Student: In the Mercedes-Benz model a hydrogen bond depends on the distance between two molecules and on both orientations. How can the free energy of bonding come down to one quadratic equation?

Lecturer: We expand the partition function in bonds and count the terms. Premise 1 is the model. Take N classical rigid molecules in a volume V at temperature T, with ρ = N/V and β = 1/kT, where k is Boltzmann's constant, and let N and V grow at fixed ρ. Each molecule is a hard sphere of diameter σ carrying n = 4 equivalent arms, which point to the corners of a tetrahedron. Any arm may bond to any arm of another molecule, and the bond energies add.

Consider arm a of one molecule and arm b of another, with centres a distance r ≥ σ apart. Let θa and θb be the angles between each arm and the direction from its own molecule to the other one. Measure the departure from the ideal bond by

x = r/σ − 1,  y = 1 − cos θa,  z = 1 − cos θb,  q² = x² + y² + z².

The energy of this pair of arms is

u = −ε exp[−q²/(2s²)] for q < w,  u = 0 otherwise.  (1)

This is a product of three Gaussians of width s, with depth ε > 0 and cutoff w < 1. Call the region q < w the bonding window, and call the hard spheres without u the reference fluid, labelled R.

Student: Nothing in (1) stops one arm from attracting two neighbours at once.

Lecturer: The hard cores stop it if the window is narrow enough. Inside the window r < σ(1 + w), and both angles are below θc, where cos θc = 1 − w and hence sin²θc = w(2 − w). Suppose two neighbours lie in the window of the same arm, at distances r₁ and r₂, in directions separated by an angle γ < 2θc. By the law of cosines their mutual distance obeys

r₁₂² = (r₁ − r₂)² + 4r₁r₂ sin²(γ/2) < Sσ²,
S = w² + 4(1 + w)²w(2 − w).  (2)

Premise 2 is S < 1. The two neighbours would then overlap, so the configuration has zero weight.

The same inequality forces sin θc < 1/2, so 2θc < π/3. Two arms of one molecule make the larger angle arccos(−1/3), so their cones are disjoint and a line of centres lies in at most one of them. An arm therefore has at most one partner, and two molecules share at most one bond.

Student: If you now expand in βε, you will have assumed that the bonds are weak.

Lecturer: We expand in the Mayer function f = exp(−βu) − 1, which contains every order of βε. The Boltzmann factor of the fluid is that of the hard spheres times one factor 1 + f for each pair of arms on different molecules. Define the bonding Helmholtz free energy as A_HB = A − A_R. Dividing the partition function by that of the reference fluid gives

exp(−βA_HB) = ⟨∏(1 + f)⟩_R,  (3)

where the average runs over hard-sphere positions and over independent, uniformly distributed orientations. Multiply out the product. Each term selects some number B of arm pairs and carries a factor f for each; call these pairs bonds. By Premise 2 a term vanishes if it uses an arm twice or joins two molecules twice.

Student: A factor in an expansion is not yet a bond between molecules. What is being counted?

Lecturer: In a given configuration an arm pair has the weight 1 + f, with f ≥ 0. The terms that contain its f make up the share f/(1 + f) = 1 − exp(βu) of the total weight. Our convention is to call the pair bonded with that probability, which is zero outside the window and tends to one for a bond much deeper than kT. With M = nN arms in all, the unbonded fraction X and the number of bonds per molecule ν are

X = 1 − 2B/M,  ν = B/N = n(1 − X)/2.  (4)

The factor 2 appears because each bond uses two arms.

Student: Then start with a term that has a single bond.

Lecturer: In the reference fluid the probability density for the positions of two given molecules is g(r)/V² at large N, where g(r) is the hard-sphere radial distribution function. Integrating over one position gives a factor V, and the relative position remains:

⟨f⟩_R = D/V,  D = 4π ∫ r² g(r) ⟨f⟩_Ω dr.  (5)

Here ⟨f⟩_Ω is the average over both orientations at fixed r. The bond integral D is a volume, and it refers to one specified pair of arms, with no sum over arms.

Student: For many bonds you need the average of a product. That need not be the product of the averages.

Lecturer: This is Premise 3, the approximation that defines Wertheim's first-order theory: every surviving term with B bonds is given the value (D/V)^B.

For a term without closed loops, that value follows if the reference distribution of the molecules involved is replaced by the product of g(r) over the bonded pairs, with a factor 1/V per molecule. Such a term has an end molecule held by a single bond. Integrating over the position and orientation of that molecule gives D/V whichever way its partner points, because the integral covers every direction of approach. Remove the molecule and repeat until no bond is left. To terms with closed loops the premise assigns the same value, so a ring gets no special weight.

Student: So what remains is the number of terms with B bonds.

Lecturer: An ordered list of 2B different arms can be chosen in M!/(M − 2B)! ways. Pair the first with the second, the third with the fourth, and so on. The order within each pair and the order of the pairs do not matter, so divide by 2^B and by B!. Equation (3) becomes the sum

Q = Σ M! (D/V)^B / [(M − 2B)! B! 2^B],  (6)

with B running from 0 to M/2 and βA_HB = −ln Q.

Student: You have overcounted. That list lets a molecule bond to itself, or twice to the same neighbour.

Lecturer: We can bound the excess. Place the bonds one at a time, and suppose the first arm of the next bond sits on a molecule that already has p ≤ n − 1 bonds. The forbidden partners are the n − 1 − p other free arms of that molecule and at most p(n − 1) free arms on its bonded neighbours. Together they number at most (n − 1)².

At every step more than MX candidates are available. The allowed fraction of the pairings therefore lies between [1 − (n − 1)²/(MX)]^B and 1. Since B = M(1 − X)/2, the lower bound tends to exp[−(n − 1)²(1 − X)/(2X)] as N grows at fixed X > 0. This is independent of N, so the overcounting drops out of the free energy per molecule.

Student: You still have to do the sum.

Lecturer: It has at most M/2 + 1 terms, all positive. Hence ln Q exceeds the logarithm of the largest term by at most ln(M/2 + 1), and that difference divided by N tends to zero. By Stirling's formula, ln m! = m ln m − m up to terms of order ln m, the logarithm of a term is

M ln M − M − MX ln(MX) + MX − B ln B + B − B ln 2 + B ln(D/V).

Use M − MX = 2B to collect this into

−MX ln X − B + B ln[M²D/(2BV)].

Now put λ = ρD, so that M²D/(2BV) = nλ/(1 − X). Writing the term as exp(−Nφ), we have

φ(X) = nX ln X + (n/2)(1 − X){1 + ln[(1 − X)/(nλ)]}.  (7)

The largest term is the one with the smallest φ. Differentiation gives

∂φ/∂X = (n/2) ln[nλX²/(1 − X)],
∂²φ/∂X² = n/X + n/[2(1 − X)].

The first derivative runs from −∞ to +∞ as X goes from 0 to 1, and the second is positive. There is thus a single minimum, inside the interval, at

1 − X = nλX²,  that is,  X = 1/(1 + nρDX).  (8)

Terms at any other X are exponentially smaller in N, so this X is also the mean unbonded fraction.

Student: Each bond is shared by two arms. Has a factor 1/2 gone missing from (8)?

Lecturer: It stands on both sides. Multiply (8) by nρ/2 to get ρν = (D/2)(nρX)². The left side is the density of bonds. The right side is D times the square of the density of free arms, halved so that each pair counts once. Equation (8) is thus a law of mass action for arms.

The quadratic has one positive root, X = [√(1 + 4nλ) − 1]/(2nλ). At that root the logarithm inside the braces of (7) equals 2 ln X, so

φ = nX ln X + (n/2)(1 − X) + n(1 − X) ln X = n(ln X − X/2 + 1/2).

For our four arms the result is

X = [√(1 + 16ρD) − 1]/(8ρD),
A_HB/(NkT) = 4(ln X − X/2 + 1/2),
ν = 2(1 − X).  (9)

The counting holds for any n with the same two restrictions on bonding. Three equivalent arms therefore give X = [√(1 + 12ρD) − 1]/(6ρD), A_HB/(NkT) = 3(ln X − X/2 + 1/2) and ν = 3(1 − X)/2.

Student: I want a check that does not rely on Premise 3.

Lecturer: Take the low-density limit, where g(r) = 1 outside the core. To first order in λ, (8) gives X = 1 − 4λ, and (9) gives A_HB/(NkT) = −8ρD. Now compute the second virial coefficient directly. For two molecules at most one of the 16 functions f is nonzero, so ∏(1 + f) = 1 + Σf. Bonding then changes the coefficient by −16D/2 = −8D, which agrees.

In the opposite limit of large λ, X approaches 1/√(4λ) and ν tends to 2, the value at which every arm is used.

Student: For the energy and the pressure, don't I need the derivatives of X as well?

Lecturer: They drop out, because ∂φ/∂X = 0 at the minimum. The explicit dependence on λ in (7) leaves λ dφ/dλ = −n(1 − X)/2 = −ν. The bonding energy per molecule is the derivative of φ with respect to β at fixed ρ, and the bonding pressure follows from βP_HB/ρ = ρ ∂φ/∂ρ at fixed β. Thus

U_HB/N = −ν ∂(ln D)/∂β,
βP_HB/ρ = −ν[1 + ρ ∂(ln D)/∂ρ].  (10)

Equations (9) and (10) hold in the thermodynamic limit under Premises 1 to 3.

Student: They give no number until you supply g(r) and integrate over the orientations.

Lecturer: Premise 4 supplies it. Across the window we replace r²g(r) by its contact value σ²g(σ), and we describe the reference fluid by the Carnahan–Starling equation,

βP_R/ρ = (1 + η + η² − η³)/(1 − η)³,  η = πρσ³/6.

The hard-sphere contact theorem, βP_R/ρ = 1 + 4ηg(σ), then gives g(σ) = (1 − η/2)/(1 − η)³.

For a uniformly oriented arm the cosine is uniform between −1 and 1, so the orientation average has the measure (dy/2)(dz/2). With dr = σ dx, equation (5) becomes

D = πσ³g(σ) ∫∫∫ f dx dy dz.

The variables x, y and z are non-negative and f depends on them through q, so the window is one octant of a ball, with volume element (π/2)q² dq. Substituting q = st gives

D = (π²/2) σ³ s³ g(σ) J,
J = ∫ t² {exp[βε exp(−t²/2)] − 1} dt,  (11)

with t running from 0 to w/s. The hard-sphere g(σ) is independent of temperature, so the derivatives needed in (10) are

∂(ln D)/∂β = εK/J,
K = ∫ t² exp(−t²/2) exp[βε exp(−t²/2)] dt,
ρ ∂(ln D)/∂ρ = η[3/(1 − η) − 1/(2 − η)],  (12)

where K has the same limits as J.

Student: Then work through one state, beginning with the test of Premise 2.

Lecturer: Assume the model parameters s = 0.03 and w = 0.09, and take the state βε = 12, ρσ³ = 0.6. The numbers that follow belong to this model under Premises 1 to 4. The cone half-angle is θc = 24.5°, and (2) gives S = 0.825, which is below 1 as required.

The packing fraction is η = 0.314, so g(σ) = 2.61. Quadrature gives J = 5950 and K/J = 0.854. From (11), D = 2.07 σ³ and ρD = 1.24. Equation (9) then yields

X = 0.359,  ν = 1.28 bonds per molecule,  A_HB/(NkT) = −2.815.

Equations (10) and (12) give U_HB/(Nε) = −1.10 and βP_HB/ρ = −2.80. Bonding thus lowers βP/ρ from the hard-sphere value 4.28 to 1.48.

The plot below shows the unbonded fraction X from (9) and (11) against βε at three densities, the highest being our ρσ³ = 0.6, with s = 0.03 and w = 0.09 held fixed. As the bond deepens, the fluid passes smoothly from nearly all arms free to nearly all arms bonded. Half the arms are bonded where ρD = 1/2, and a more dilute fluid needs a deeper bond to get there.

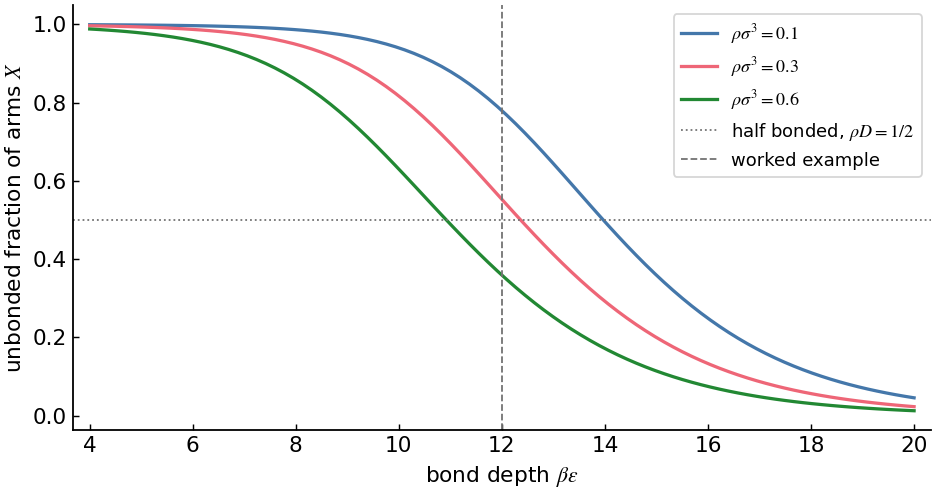

Student: That free energy came from a single term of (6). Does the whole sum agree?

Lecturer: Add all the terms of (6) with D/V = ρD/N at the same ρD. For N = 50 the sum gives ln Q = 140.51, and for N = 100 it gives ln Q = 281.27. Taking the difference removes the part of ln Q that is independent of N. The bonding free energy per added molecule is then −2.815 kT, against −2.815 kT from (9).